TRANSITION-PATH TIMES OVER A PARABOLIC BARRIER

Problem

A coordinate x performs overdamped Brownian motion on a parabolic barrier.

(a) Find the probability density of x at time t for a start on one side of the barrier.
(b) Derive the distribution P(t) of transition-path times for open boundaries.
(c) Find its forms at short and at long times.
(d) Show that it tends to a Gumbel distribution when the boundaries lie deep below the top, and find the mean and the standard deviation with their first corrections.
(e) Derive the mean transition-path time for absorbing boundaries.
(f) Evaluate the results for the snap-through of a model buckled silicon nanobeam in a gas.

Premises and conventions

P1. The potential is V(x) = −Kx²/2 for all real x, with a constant K > 0.

P2. The motion has no inertia, a constant friction coefficient ζ and a bath at temperature T:

ζ dx/dt = Kx + f(t),   ⟨f(t)f(t′)⟩ = 2ζkT δ(t − t′).   (1)

Here k is Boltzmann's constant, and the force f is Gaussian, has zero mean and is independent of the starting point. The diffusion coefficient is D = kT/ζ.

P3. The boundaries of the transition region are x = −a and x = +a, with a > 0. They lie at the depth E = Ka²/2 below the top. The rate W and the reduced depth ε are defined by

W = K/ζ = DK/kT,   ε = E/kT = Wa²/(2D).   (2)

P4. A transition path is a piece of trajectory that leaves −a and reaches +a without touching −a again. The density of its duration is the normalised probability current arriving at +a when both boundaries absorb and the starting point tends to −a from inside. The open-boundary model keeps this prescription and removes the absorption. The trajectory starts at −a at t = 0 and may cross both boundaries any number of times. With J(x,t) the net probability current towards positive x, the open-boundary distribution is defined by

P(t) = J(a,t) / ∫[0, ∞] J(a,t′) dt′.   (3)

Parts (b) to (d) use open boundaries, and part (e) uses absorbing ones.

The symbol ∫[α, β] denotes the integral from α to β. The complementary error function is erfc(r) = 1 − erf(r) = (2/√π) ∫[r, ∞] exp(−r′²) dr′. Euler's constant is γ = 0.5772, and Γ is the gamma function. The sign ≃ means that the ratio of the two sides tends to 1 in the stated limit.

Solution

(a) The probability density

Division of (1) by ζ gives dx/dt − Wx = f/ζ. After multiplication by exp(−Wt), the left side is the time derivative of x exp(−Wt). Integration from the initial value x(0) = −a gives

x(t) = exp(Wt) { −a + (1/ζ) ∫[0, t] exp(−Wt′) f(t′) dt′ }.   (4)

The position is linear in the Gaussian force, so it is itself Gaussian and is fixed by its mean x̄ and its variance σ². The noise term has zero mean. In the variance, the delta function of (1) removes one of the two time integrals and leaves 2D exp(2Wt) ∫[0, t] exp(−2Wt′) dt′. Hence

x̄(t) = −a exp(Wt),   σ²(t) = (D/W) [exp(2Wt) − 1],   (5)

and the density is

p(x,t) = exp[−(x − x̄)²/(2σ²)] / √(2πσ²).   (6)

The Fokker–Planck equation that belongs to (1) is the continuity equation

∂p/∂t = −∂J/∂x,   J = Wxp − D ∂p/∂x,   (7)

in which the first term of J is the drift and the second is the diffusion. The density (6) solves it because (5) satisfies dx̄/dt = Wx̄ and dσ²/dt = 2Wσ² + 2D.

(b) The distribution of transition-path times

Step 1: the current at the far boundary. From (6), ∂p/∂x = −(x − x̄)p/σ². At x = a, equation (5) gives a − x̄ = a[exp(Wt) + 1]. The variance contains the product exp(2Wt) − 1 = [exp(Wt) + 1][exp(Wt) − 1], so that

D(a − x̄)/σ² = Wa/[exp(Wt) − 1].

Adding the drift velocity Wa gives

J(a,t) = Wa p(a,t) / [1 − exp(−Wt)].   (8)

This current is positive for every t > 0, so (3) defines a non-negative density.

Step 2: the exponent. Write p(a,t) = exp(−g²)/√(2πσ²), with g = (a − x̄)/√(2σ²) > 0. The same factorisation and the definition of ε in (2) give

g² = ε [exp(Wt) + 1]/[exp(Wt) − 1] = ε coth(Wt/2).   (9)

Step 3: the prefactor. The two remaining time-dependent factors in (8) are

σ² = (2D/W) exp(Wt) sinh(Wt),
1 − exp(−Wt) = 2 exp(−Wt/2) sinh(Wt/2).

The factor exp(Wt/2) from the square root of σ² cancels the factor exp(−Wt/2) in the second line. With a√(W/(2D)) = √ε, the current becomes

J(a,t) = W √ε exp[−ε coth(Wt/2)] / [2 √(2π sinh(Wt)) sinh(Wt/2)].   (10)

Step 4: the normalisation. Let Q(t) be the probability of finding the coordinate beyond +a at time t, given the start at −a. The substitution r = (x − x̄)/√(2σ²) in the integral of (6) gives

Q(t) = ∫[a, ∞] p(x,t) dx = (1/2) erfc(g).   (11)

Integrate (7) over x from a to infinity. At fixed t the current vanishes at infinity, since p is Gaussian, and therefore dQ/dt = J(a,t). As t → 0, g grows without bound and Q tends to 0. As t → ∞, the hyperbolic cotangent tends to 1 and g tends to √ε. Consequently

∫[0, ∞] J(a,t) dt = Q(∞) = (1/2) erfc(√ε).

The same number follows from (4). As t → ∞ the expression in braces converges to a Gaussian variable of mean −a and variance D/W. The trajectory runs to +∞ when this variable is positive, which has the probability (1/2) erfc(√ε). The denominator of (3) is thus the probability that a trajectory started at −a ends on the far side of the barrier.

Step 5: the result. Division of (10) by Q(∞) cancels the factor 2 and gives

P(t) = W √ε exp[−ε coth(Wt/2)] / [erfc(√ε) √(2π sinh(Wt)) sinh(Wt/2)].   (12)

This holds for all t > 0 and ε > 0 under P1 to P4 with open boundaries. Its cumulative distribution is Q(t)/Q(∞):

F(t) = ∫[0, t] P(t′) dt′ = erfc(√(ε coth(Wt/2))) / erfc(√ε).   (13)

Two consequences follow. First, P/W depends on the parameters through Wt and ε alone, so a change of friction at fixed K, a and T rescales the time axis and leaves the shape unchanged. Second, the potential is even in x, so passages from +a to −a have the same distribution.

(c) Short and long times

Short times. For Wt → 0 at fixed ε, coth(Wt/2) = 2/(Wt) + O(Wt), sinh(Wt) ≃ Wt and sinh(Wt/2) ≃ Wt/2. By (2), 2ε/W = a²/D. Equation (12) then reduces to

P(t) ≃ a exp[−a²/(Dt)] / [erfc(√ε) √(πDt³)].   (14)

The exponent equals −(2a)²/(4Dt), which is the exponent of free diffusion over the distance 2a. The curvature K enters (14) through the time-independent factor erfc(√ε) alone. The density vanishes faster than any power of t as t → 0.

Long times. Put y = exp(−Wt), so that 0 < y < 1. The hyperbolic functions become

coth(Wt/2) = 1 + 2y/(1 − y),
sinh(Wt) = (1 − y²)/(2y),
sinh(Wt/2) = (1 − y)/(2√y).

The product of the last two factors in the denominator of (12) is then √π (1 − y)^(3/2) (1 + y)^(1/2)/(2y). Collect the constants in

N = √(πε) exp(ε) erfc(√ε).

Equation (12), rewritten without approximation, is

P(t) = (2εW/N) y exp[−2εy/(1 − y)] / [(1 − y)^(3/2) (1 + y)^(1/2)].   (15)

Expand in y at fixed ε. The exponential contributes −2εy at first order, and the two powers contribute 3y/2 − y/2 = y. Therefore

P(t) = (2εW/N) exp(−Wt) [1 + (1 − 2ε) exp(−Wt) + O(exp(−2Wt))].   (16)

The tail is proportional to exp(−Wt). Its decay rate is W for every ε, and the position of the boundaries affects its amplitude. By (15), the pure exponential is approached when both y and 2εy are small compared with 1. Because of this tail, all moments of t are finite.

(d) The Gumbel limit and the moments

Step 1: a change of variable. Define u = g² − ε. By (9),

u = 2ε/[exp(Wt) − 1],   Wt = ln(1 + 2ε/u).   (17)

As t rises from 0 to ∞, u falls monotonically from ∞ to 0. The probability that the duration is less than t is therefore the probability that this variable exceeds u(t). By (13) it equals erfc(√(ε + u))/erfc(√ε). The density ρ of u is minus the derivative of this expression. Since the derivative of erfc(r) is −(2/√π) exp(−r²),

ρ(u) = exp(−u) (1 + u/ε)^(−1/2) / N,   u > 0.   (18)

The normalisation of ρ gives an integral for N:

N = ∫[0, ∞] exp(−u) (1 + u/ε)^(−1/2) du.   (19)

For v ≥ 0 the convex, decreasing function (1 + v)^(−1/2) lies between its tangent 1 − v/2 and the value 1. With v = u/ε, equation (19) gives 1 − 1/(2ε) ≤ N ≤ 1, so N tends to 1 as ε → ∞. For any ε the moments of the duration are

⟨tⁿ⟩ = W⁻ⁿ ∫[0, ∞] ρ(u) [ln(1 + 2ε/u)]ⁿ du,   (20)

and the standard deviation is Δt = √(⟨t²⟩ − ⟨t⟩²).

Step 2: the limiting shape. Introduce the shifted time

z = Wt − ln(2ε),

whose density is P/W. Then 2εy = exp(−z). Let ε → ∞ at fixed z. In (15), y = exp(−z)/(2ε) tends to 0, the factors 1 − y and 1 + y tend to 1, and so does N. What remains is

P(t)/W → exp[−z − exp(−z)].   (21)

This is the standard Gumbel density, with cumulative distribution exp[−exp(−z)]. The derivative of its exponent, −1 + exp(−z), vanishes at z = 0. The maximum of the limiting form thus lies at t = ln(2ε)/W.

Step 3: the generating function. To obtain the moments together with their corrections, consider M(q) = ⟨exp(qz)⟩. Equation (17) gives exp(z) = [1 + u/(2ε)]/u. With (18),

M(q) = (1/N) ∫[0, ∞] u^(−q) exp(−u) H(u/ε) du,   (22)

H(v) = (1 + v/2)^q (1 + v)^(−1/2).

The integral converges at u = 0 when the real part of q is less than 1.

Take complex q in the disc |q| ≤ 1/2. There the modulus of H is at most 1 for v ≥ 0, and each derivative with respect to v adds bounded factors proportional to 1/(2 + v) or 1/(1 + v). The second derivative of H is therefore bounded uniformly in v and q. Taylor's theorem gives

H(v) = 1 − (1 − q)v/2 + R,   |R| ≤ Cv²,

with a constant C that is independent of v and q. Insert this into (22) and use Γ(2 − q) = (1 − q)Γ(1 − q). The integral becomes

Γ(1 − q) [1 − (1 − q)²/(2ε) + O(ε⁻²)].

At q = 0 this integral is N, so N = 1 − 1/(2ε) + O(ε⁻²). Dividing by N and taking the logarithm gives

ln M(q) = ln Γ(1 − q) + (2q − q²)/(2ε) + O(ε⁻²).   (23)

Step 4: the cumulants. For sufficiently large ε the remainder in (23) is analytic in q and uniformly of order ε⁻² on the disc. By Cauchy's estimate its Taylor coefficients are of that order too. The mean of z is the coefficient of q in ln M, and the variance is twice the coefficient of q². The Taylor series of the logarithm of the gamma function is

ln Γ(1 − q) = γq + π²q²/12 + O(q³).

Hence z has the mean γ + 1/ε and the variance π²/6 − 1/ε, each up to terms of order ε⁻². Returning to t = [z + ln(2ε)]/W gives

⟨t⟩ = (1/W) [ln(2ε) + γ + 1/ε + O(ε⁻²)],   (24)

Δt = (1/W) √(π²/6 − 1/ε + O(ε⁻²)).   (25)

In the Gumbel limit, therefore,

⟨t⟩ ≃ [ln(2ε) + γ]/W,   Δt ≃ π/(W√6).

In this limit a doubling of the depth at fixed W shifts the distribution by (ln 2)/W and leaves its width unchanged. The relative width Δt/⟨t⟩ falls as the reciprocal of ln ε.

(e) The mean for absorbing boundaries

Let the trajectory start at a point x between the boundaries and stop when it first reaches either of them. Let φ(x) be the probability that it stops at +a. Let Θ(x) be the average of a quantity that equals the stopping time for trajectories ending at +a and zero for the others. The mean duration of those that end at +a is then Θ/φ.

For the diffusion (1), these functions obey the backward Kolmogorov equations

Λφ = 0,   φ(−a) = 0,   φ(a) = 1,
ΛΘ = −φ,   Θ(−a) = Θ(a) = 0,   (26)

where the operator Λ acts on a function ψ as

Λψ = Dψ″ + Wxψ′ = D exp(V/kT) [exp(−V/kT) ψ′]′

and primes here denote derivatives with respect to x. The first equation says that exp(−V/kT) φ′ is a constant. The boundary values fix this constant as 1/Z, with

Z = ∫[−a, a] exp(V/kT) dx.

By P4, the mean transition-path time t_abs is the limit of Θ/φ as x → −a. Both functions vanish there, so l'Hôpital's rule gives t_abs = Θ′(−a)/φ′(−a).

Multiply the second equation of (26) by (1 − φ) exp(−V/kT) and integrate from −a to a. Integration by parts turns the left side into

−D exp[−V(−a)/kT] Θ′(−a) + D ∫[−a, a] exp(−V/kT) φ′ Θ′ dx.

The remaining integral equals [Θ(a) − Θ(−a)]/Z, which is zero. In the boundary term, exp[−V(−a)/kT] = 1/[Zφ′(−a)], so this term equals −D t_abs/Z. Equating it to the integrated right side gives

t_abs = (Z/D) ∫[−a, a] φ(1 − φ) exp(−V/kT) dx.   (27)

For the parabola put r = x√(K/(2kT)), so that V/kT = −r² and the boundaries lie at r = ±√ε. Then

Z = √(2πkT/K) erf(√ε),   φ = (1/2) [1 + erf(r)/erf(√ε)].

The integrand of (27) is even in r. With DK/kT = W the result is

t_abs = {√π/[W erf(√ε)]} ∫[0, √ε] exp(r²) [erf²(√ε) − erf²(r)] dr.   (28)

Equations (20) and (28) give the mean under the two boundary prescriptions at the same W and ε. Their difference measures the effect of opening the boundaries.

(f) Numerical illustration: a buckled silicon nanobeam in a gas

The model. A beam of length L is clamped at both ends under an imposed compressive strain s. Its section has the width b and the thickness h, the area A = bh and the second moment I = bh³/12. It bends along the thickness. With ξ the distance along the axis, the deflection is restricted to the single shape

w(ξ) = x sin²(πξ/L),

which has zero value and zero slope at both clamps. The coordinate x is the deflection of the midpoint. The elastic energy is taken as the Euler–Bernoulli bending energy plus the energy of the mean axial strain, for small slopes:

U = (YI/2) ∫[0, L] (d²w/dξ²)² dξ + (YAL/2) { (1/(2L)) ∫[0, L] (dw/dξ)² dξ − s }².   (29)

The axis lies along [100] of the cubic crystal, and the side faces are free of stress. Hooke's law then makes each lateral strain −C₁₂/(C₁₁ + C₁₂) times the axial strain, so that Young's modulus is

Y = C₁₁ − 2C₁₂²/(C₁₁ + C₁₂).

The barrier. For the chosen shape, the first integral in (29) is 2π⁴x²/L³ and the second is π²x²/(2L). Expanding the square gives

U(x) − U(0) = −Kx²/2 + Bx⁴/4,   (30)

K = π²YA(s − s_c)/(2L),   B = π⁴YA/(8L³),   s_c = π²h²/(3L²).   (31)

For s > s_c the straight beam is a maximum of (30). The two buckled states lie at x = ±x₀, with x₀ = √(K/B), and are lower by ΔU = K²/(4B). Snap-through is the passage from one of them to the other. Keeping the quadratic term of (30) gives the potential of P1.

The friction. The gas is modelled as a bath that exerts a local drag −c ∂w/∂t per unit length, with constant c. The integral of sin⁴(πξ/L) over the beam is 3L/8. The dissipated power is therefore ζ(dx/dt)², and for a mass m₁ per unit length the kinetic energy is (m/2)(dx/dt)², with

ζ = 3cL/8,   m = 3m₁L/8.   (32)

The data. Take L = 40 μm, b = 100 nm, h = 50 nm, s = 1.5 s_c, T = 300 K and a = 15 nm. The compiled elastic constants of silicon are C₁₁ = 165.64 GPa and C₁₂ = 63.94 GPa (Oses 2018, temperature not stated), and they are used at T. The drag coefficient c = 10⁻⁴ kg/(m s) and the mass per length m₁ = 10⁻¹¹ kg/m are assumed parameters, so the times below are those of the model.

The parameters. The modulus is Y = 130 GPa, and the critical strain is s_c = 5.14 × 10⁻⁶. Equations (31), (32) and (2) give

K = 2.06 × 10⁻⁴ N/m,
x₀ = 40.8 nm,
ΔU = 20.7 kT,
ζ = 1.50 × 10⁻⁹ kg/s,
D = 2.76 × 10⁻¹² m²/s,
W = 1.37 × 10⁵ s⁻¹, or 1/W = 7.28 μs,
ε = 5.60.

The boundaries lie between the two buckled states, since a < x₀.

The terms dropped in P1 and P2. At the boundaries, the quartic term of (30) is the fraction a²/(2x₀²) of the quadratic term in magnitude, here 6.8 %. With inertia, the mean motion would obey m d²x/dt² + ζ dx/dt = Kx. Its growing solution exp(λt) has mλ² + ζλ = K, so that

λ = 2W/[1 + √(1 + 4mK/ζ²)].

Here mK/ζ² = 0.014, and λ is smaller than W by 1.3 %.

The distribution. Solving (13) for F = 1/10, 1/2 and 9/10 gives the times 13.3 μs, 21.2 μs and 34.6 μs. The constant in (15) is N = 0.928. The tail (16) has the amplitude 2εW/N = 1.66 μs⁻¹ and the decay time 7.28 μs.

The full distribution (12) is compared in the figure with its Gumbel limit (21) and with the leading term of the tail (16), for the model beam with ε = 5.60 and 1/W = 7.28 μs. The Gumbel form puts too much weight at short times, and at long times it has the correct decay rate but is too low by the factor N = 0.928. The pure exponential, a straight line on the logarithmic scale, lies above the full distribution and joins it only well beyond the median.

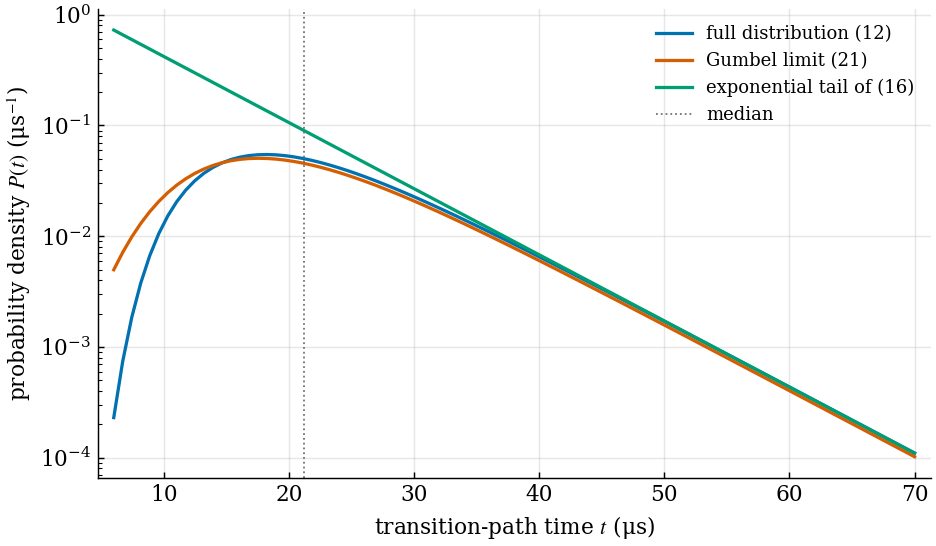

The mean and the standard deviation follow in three ways.

From the integrals (20): ⟨t⟩ = 22.9 μs and Δt = 8.94 μs.
From the Gumbel limit: ⟨t⟩ = 21.8 μs and Δt = 9.33 μs.
From (24) and (25) with the terms in 1/ε: ⟨t⟩ = 23.1 μs and Δt = 8.81 μs.

At this depth the Gumbel limit gives too small a mean and too large a width, and the terms in 1/ε bring both closer to the values from (20). With absorbing boundaries, (28) gives t_abs = 21.0 μs. The open-boundary mean transition-path time of the model beam between x = −a and x = +a, 22.9 μs, exceeds this by 8.8 %.